Premises and notation

A surface carries N equivalent, independent sites per unit area. Each site is bare or chlorinated, and θ is the chlorinated fraction. A bare site is chlorinated with probability a per unit time. While the ions are on, a chlorinated site is cleared with probability b per unit time. This event takes away one substrate atom together with its chlorine and uncovers a bare site, so N stays constant. The rates a and b are positive, uniform over the surface and independent of θ. The model has no thermal desorption, no etching without ions and no sputtering of bare sites.

The ion pulses are rectangular. One bias cycle is an on phase of length t_on followed by an off phase of length t_off, in which no atoms are removed. The period is T = t_on + t_off, the pulse frequency is 1/T, and the duty is D = t_on/T, with 0 < D < 1. In Problems 1 to 4 chlorine arrives during both phases; Problem 5 interrupts it during the ion pulse. Under these premises the results hold for any period.

Problem 1. What the coverage relaxes to

Express a and b through the incoming fluxes, and find θ(t) in each phase.

Solution. Let Γ_n be the chlorine flux, counted in portions that each chlorinate one site, and let σ be the sticking probability on a bare site. The adsorption flux is σΓ_n(1 − θ). Let Γ_i be the ion flux during the pulse, and Y the mean number of atoms that one ion removes from a fully chlorinated surface. The removal flux is YΓ_iθ. Equating these fluxes to Na(1 − θ) and Nbθ gives

a = σΓ_n/N,   b = YΓ_i/N.   (1)

The site balance is

on:  dθ/dt = a(1 − θ) − bθ,
off: dθ/dt = a(1 − θ).   (2)

Put k = a + b and s = a/k, so that b/k = 1 − s. The first equation becomes dθ/dt = −k(θ − s). If a phase begins with coverage φ, and t is counted from its beginning, then

on:  θ(t) = s + (φ − s) exp(−kt),   (3)
off: θ(t) = 1 − (1 − φ) exp(−at).   (4)

A whole on phase multiplies the distance from s by P = exp(−(a + b)t_on). A whole off phase multiplies the distance from 1 by Q = exp(−a t_off).

▸ Why a appears in P. A coverage above s raises the removal rate, and it also lowers the adsorption rate by blocking sites. Both effects drive θ back toward s, so their rates add.

Problem 2. Where the initial condition goes

Find the coverage in the periodic state, and show that every initial coverage leads to it.

Solution. Let φ_j be the coverage at the start of cycle j, with j = 0, 1, 2, … By (3) the ion pulse leaves s + (φ_j − s)P. Using this as the starting value in (4) gives

φ_(j+1) = 1 − Q[1 − s − (φ_j − s)P].   (5)

In the periodic state the cycle returns its starting value. Call that value θ_max and write u = θ_max − s. Then (5) reads

(1 − s) − u = Q(1 − s) − PQu,

so u = (1 − s)(1 − Q)/(1 − PQ). The coverages at the start and at the end of the pulse are

θ_max = s + (1 − s)(1 − Q)/(1 − PQ),
θ_min = s + (1 − s)P(1 − Q)/(1 − PQ).   (6)

The whole waveform is (3) with φ = θ_max, followed by (4) with φ = θ_min. Since P and Q lie between 0 and 1, we have s < θ_min < θ_max < 1. The coverage falls throughout the pulse and rises throughout the pause, which justifies the names. Its swing is

θ_max − θ_min = (1 − s)H,   H = (1 − P)(1 − Q)/(1 − PQ).   (7)

Thus H is the fraction of the interval from s to 1 that the coverage sweeps in a cycle.

The map (5) is linear in φ_j with slope PQ. Subtracting its fixed point and iterating gives

φ_j − θ_max = (PQ)^j (φ_0 − θ_max).   (8)

Because PQ < 1, the difference tends to zero for every φ_0.

▸ How long the start is remembered. The product is PQ = exp[−(a + bD)T]. At the cycle boundaries t = jT, the deviation (8) therefore decays as exp[−(a + bD)t]. At fixed duty the settling time 1/(a + bD) is independent of the frequency, although the number of cycles within it grows with the frequency.

Problem 3. Counting the atoms removed

Find the number M of atoms removed per unit area in one cycle of the periodic state, and the etched depth per cycle.

Solution. The removal flux is Nbθ during the pulse and zero afterwards. For a pulse that starts at coverage φ, integration of (3) gives

Nb ∫ θ dt = Nb[s t_on + (φ − s)(1 − P)/k],   (9)

where the integral runs from 0 to t_on. Inserting φ = θ_max from (6) gives the main result,

M = Nb[s t_on + (1 − s)(1 − P)(1 − Q)/((a + b)(1 − PQ))].   (10)

With b/k = 1 − s and the definition of H, this is

M = N[bs t_on + (1 − s)²H].   (11)

If the solid contains n atoms per unit volume, the etch per cycle is E = M/n. Removing one atom from each site corresponds to the depth d = N/n.

The first term of (11) is what steady ion bombardment would remove in the time t_on. The second is the extra removal due to chlorine stored during the pause.

▸ Why 1 − s is squared. One factor comes from the swing (1 − s)H. The other comes from the way the excess coverage decays: of its decay rate a + b, the part b is extra removal and the part a is adsorption blocked by the excess. The share of the swing that turns into extra etching is b/(a + b) = 1 − s.

▸ A second count, by the chlorine. In the periodic state each removal is matched by one adsorption. The pause adsorbs N(1 − s)H. The pulse adsorbs Na∫(1 − θ)dt = Na t_on − (a/b)M. Setting their sum equal to M gives M k/b = Na t_on + N(1 − s)H, which is (11) again.

▸ What a finite run removes. By (9), cycle j removes N(1 − s)(1 − P)(φ_j − θ_max) more than M. Summing the geometric series (8) over m cycles gives

M_tot = mM + N(1 − s)(1 − P)(φ_0 − θ_max)[1 − (PQ)^m]/(1 − PQ).   (12)

The second term tends to a constant. The initial coverage thus shifts the intercept of the line that M_tot approaches as m grows, and leaves its slope M unchanged.

Problem 4. Two ways of averaging, and the frequency between them

At fixed a, b and D, find the mean removal flux r = M/T as a function of the period. Obtain its limits and locate the crossover.

Solution. Put x = kDT and y = a(1 − D)T, so that P = exp(−x) and Q = exp(−y). Since coth(x/2) = (1 + P)/(1 − P), and likewise for y, addition over a common denominator gives

1/H = [coth(x/2) + coth(y/2)]/2.   (13)

From (11),

r = N[bsD + (1 − s)²H/T].   (14)

The period enters through H/T. By (13), its reciprocal is

T/H = (x/2)coth(x/2)/(kD) + (y/2)coth(y/2)/(a(1 − D)).

The function z coth z starts from 1 at z = 0 and grows without bound. Its derivative, (sinh 2z − 2z)/(2 sinh²z), is positive for z > 0. Hence T/H increases steadily with T from the initial value

T_c = 1/(kD) + 1/(a(1 − D)) = (a + bD)/(kaD(1 − D)).   (15)

It follows that r increases steadily with frequency. For T → ∞ the ratio H/T vanishes. For T → 0 it tends to 1/T_c, and the bracket of (14) becomes (abD/k)[1 + b(1 − D)/(a + bD)]. The two limits are

r_slow = NabD/(a + b),   r_fast = NabD/(a + bD).   (16)

Between them,

r = r_slow + (r_fast − r_slow)g,   g = T_c H/T.

To bound g, use the three inequalities coth z > 1, coth z > 1/z and coth z < 1 + 1/z. The second follows from tanh z < z, and the third from exp(2z) − 1 > 2z. Inserted in (13), with 1/x + 1/y = T_c/T, they give

T_c/(T + T_c) < g < min(1, T_c/T).   (17)

So g exceeds 1/2 at T = T_c and is below 1/2 at T = 2T_c. The period at which r lies halfway between its limits is between T_c and 2T_c.

▸ Which average belongs to which limit. Steady bombardment gives the flux Nab/(a + b). Multiplying this flux by D gives r_slow. Replacing b in it by the mean rate bD gives r_fast, and in that limit both coverages in (6) tend to a/(a + bD). The two averages differ by the factor (a + b)/(a + bD).

▸ What pulsing gains. Since r < r_fast < Nab/(a + b), pulsing removes fewer atoms per unit time than steady bombardment at the same Γ_i. Per incident ion it removes M/(Γ_i t_on), which is Y times the mean coverage during the pulse. That coverage exceeds s, so each ion removes more than the steady value Ys.

Problem 5. Interrupting the chlorine

Let the adsorption rate be a during the pause and εa during the ion pulse, with 0 ≤ ε ≤ 1. Find M, and determine when it saturates as the pulse is lengthened.

Solution. Equation (3) keeps its form with

k′ = εa + b,   s′ = εa/k′,   P′ = exp(−k′t_on).

Equation (4) and Q are unchanged, and b/k′ = 1 − s′ still holds. The steps from (5) to (11) therefore carry over with primed quantities for the on phase:

M = N[bs′t_on + (1 − s′)²H′],
H′ = (1 − P′)(1 − Q)/(1 − P′Q).   (18)

For ε > 0 the first term grows in proportion to t_on, so M has no plateau. For strict alternation, ε = 0, we have s′ = 0 and P′ = exp(−b t_on), and

θ_max = (1 − Q)/(1 − P′Q),   θ_min = P′θ_max,   M = NH′.   (19)

Now M tends to N(1 − Q) as the pulse is lengthened, and to N when both phases are long. The etch per cycle is E = dH′ < d.

▸ Why the denominator is there. Starting from a bare surface, one chlorine dose covers the fraction 1 − Q, and one pulse clears the fraction 1 − P′ of that. The product (1 − P′)(1 − Q) omits the chlorine that survives the pulse and enters the next cycle. The factor 1/(1 − P′Q) = 1 + P′Q + (P′Q)² + … adds the contributions of all earlier cycles.

▸ Depth per cycle against depth per time. Using coth(z/2) = 1 + 2/(exp z − 1) in (13) gives, for ε = 0,

1/H′ = 1 + 1/(exp(b t_on) − 1) + 1/(exp(a t_off) − 1).   (20)

At fixed duty, E therefore increases with T. The argument of Problem 4, with b in place of k, shows that the mean etch rate E/T decreases with T. It falls from d/T_c′ toward zero, where T_c′ = 1/(bD) + 1/(a(1 − D)).

Problem 6. The shortest cycle for a required saturation

For strict alternation, find the phase lengths that give E = hd, with a prescribed h between 0 and 1, in the shortest period.

Solution. Define p = 1/(exp(b t_on) − 1), q = 1/(exp(a t_off) − 1) and δ = 1/h − 1. By (20) the requirement is p + q = δ. Inverting the definitions gives

t_on = ln(1 + 1/p)/b,   t_off = ln(1 + 1/q)/a.   (21)

The derivative of ln(1 + 1/p) is −1/[p(1 + p)], which increases with p. With q = δ − p, the period is thus a strictly convex function of p that diverges at p = 0 and at p = δ. It has a single minimum, where

bp(1 + p) = aq(1 + q).   (22)

Eliminating q gives

(b − a)p² + (a + b + 2aδ)p − aδ(1 + δ) = 0.

The left side is negative at p = 0 and positive at p = δ. The root between them is

p = 2aδ(1 + δ)/[a + b + 2aδ + √((a + b)² + 4abδ(2 + δ))].   (23)

This value and q = δ − p, inserted in (21), give the two phase lengths.

▸ Which step is taken closer to completion. If b > a, equation (22) requires p < q, and hence b t_on > a t_off. The shortest cycle runs the faster step for more of its own time constants than the slower step.

Problem 7. GaAs under chlorine and ion pulses

Represent GaAs by a model in which Ga and As atoms are counted alike and removed at the same rate. All six parameters are assumed round values, so the results belong to the model:

N = 6 × 10¹⁴ cm⁻², n = 4 × 10²² cm⁻³,
σ = 0.4, Γ_n = 3 × 10¹⁵ cm⁻² s⁻¹,
Y = 2, Γ_i = 6 × 10¹⁵ cm⁻² s⁻¹.

(a) At duty D = 0.2, with the chlorine flowing throughout, find the coverages, the etch per cycle and the mean etch rate for periods of 0.1, 1 and 4 s.
(b) Repeat for strictly alternating chlorine and ions.
(c) Find the shortest alternating cycle with h = 0.99. Then double its ion pulse at fixed t_off, and compare the response for ε = 0, ε = 0.1 and ε = 1.

Solution. Equation (1) gives a = 2 s⁻¹ and b = 20 s⁻¹. Hence s = 0.0909 and d = 0.150 nm.

(a) The settling time is 1/(a + bD) = 0.167 s. Equations (6) and (11) give:

T = 0.1 s: θ_max = 0.389, θ_min = 0.283, E = 0.0199 nm, E/T = 0.199 nm/s
T = 1 s: θ_max = 0.818, θ_min = 0.100, E = 0.153 nm, E/T = 0.153 nm/s
T = 4 s: θ_max = 0.998, θ_min = 0.091, E = 0.342 nm, E/T = 0.0855 nm/s

The rates lie between the limits from (16), r_slow/n = 0.0545 nm/s and r_fast/n = 0.200 nm/s. Equation (15) gives T_c = 0.852 s. Solving g = 1/2 numerically gives T = 1.56 s, between T_c and 2T_c as (17) requires. At the longest period E exceeds d, because sites are chlorinated and cleared repeatedly within one pulse.

(b) Equation (19) gives:

T = 0.1 s: θ_max = 0.345, θ_min = 0.231, E = 0.0171 nm, E/T = 0.171 nm/s
T = 1 s: θ_max = 0.801, θ_min = 0.015, E = 0.118 nm, E/T = 0.118 nm/s
T = 4 s: θ_max = 0.998, θ_min = 0, E = 0.150 nm, E/T = 0.0374 nm/s

The high-frequency limit of the rate is d/T_c′ = 0.171 nm/s. At the longest period E is within one percent of d, and the rate is the lowest of the three.

How much etch rate is lost as the period is lengthened? The plot shows E/T against T for both ways of supplying the chlorine, at fixed D = 0.2, a = 2 s⁻¹ and b = 20 s⁻¹. With the chlorine flowing throughout, the rate falls from r_fast/n and levels off at r_slow/n, passing halfway at T = 1.56 s; with strict alternation it starts lower, at d/T_c′, and falls toward zero, because a cycle cannot remove more than the depth d.

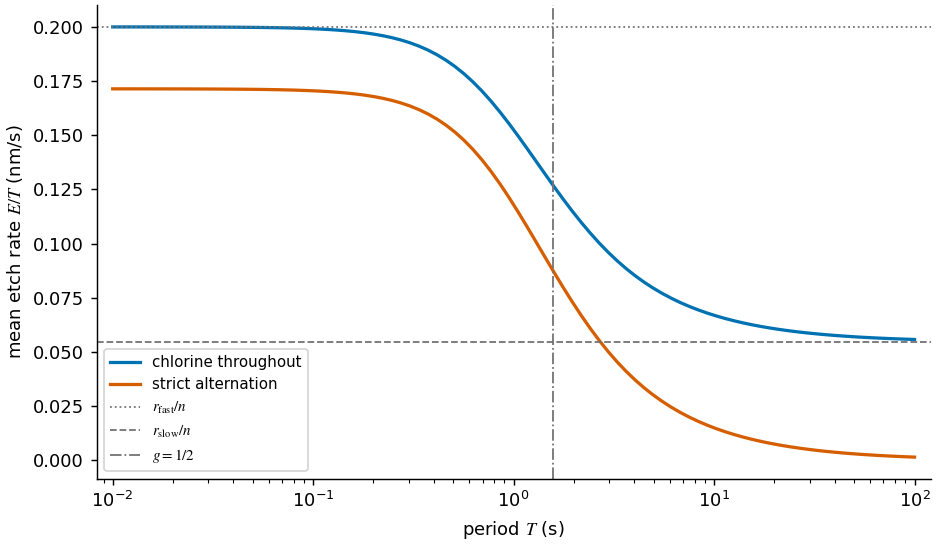

(c) Here δ = 0.0101, and (23) gives p = 9.25 × 10⁻⁴ and q = 0.00918. By (21), t_on = 0.349 s and t_off = 2.35 s. The period is 2.70 s and the mean etch rate is 0.0550 nm/s. The pulse lasts 6.99 time constants 1/b, and the chlorine dose lasts 4.70 time constants 1/a.

Equation (18) gives the etch per cycle for this timing and for the doubled pulse:

ε = 0: E rises from 0.148 nm by 0.092 %
ε = 0.1: E rises from 0.156 nm by 6.7 %
ε = 1: E rises from 0.218 nm by 44 %

With strict alternation the doubling changes E by less than one percent, since the chlorine stored in the pause limits the removal. With chlorine present during the pulse, the first term of (18) adds the depth dbs′ per unit of pulse time. In the GaAs model this is 0.0297 nm/s for ε = 0.1 and 0.273 nm/s for uninterrupted chlorine.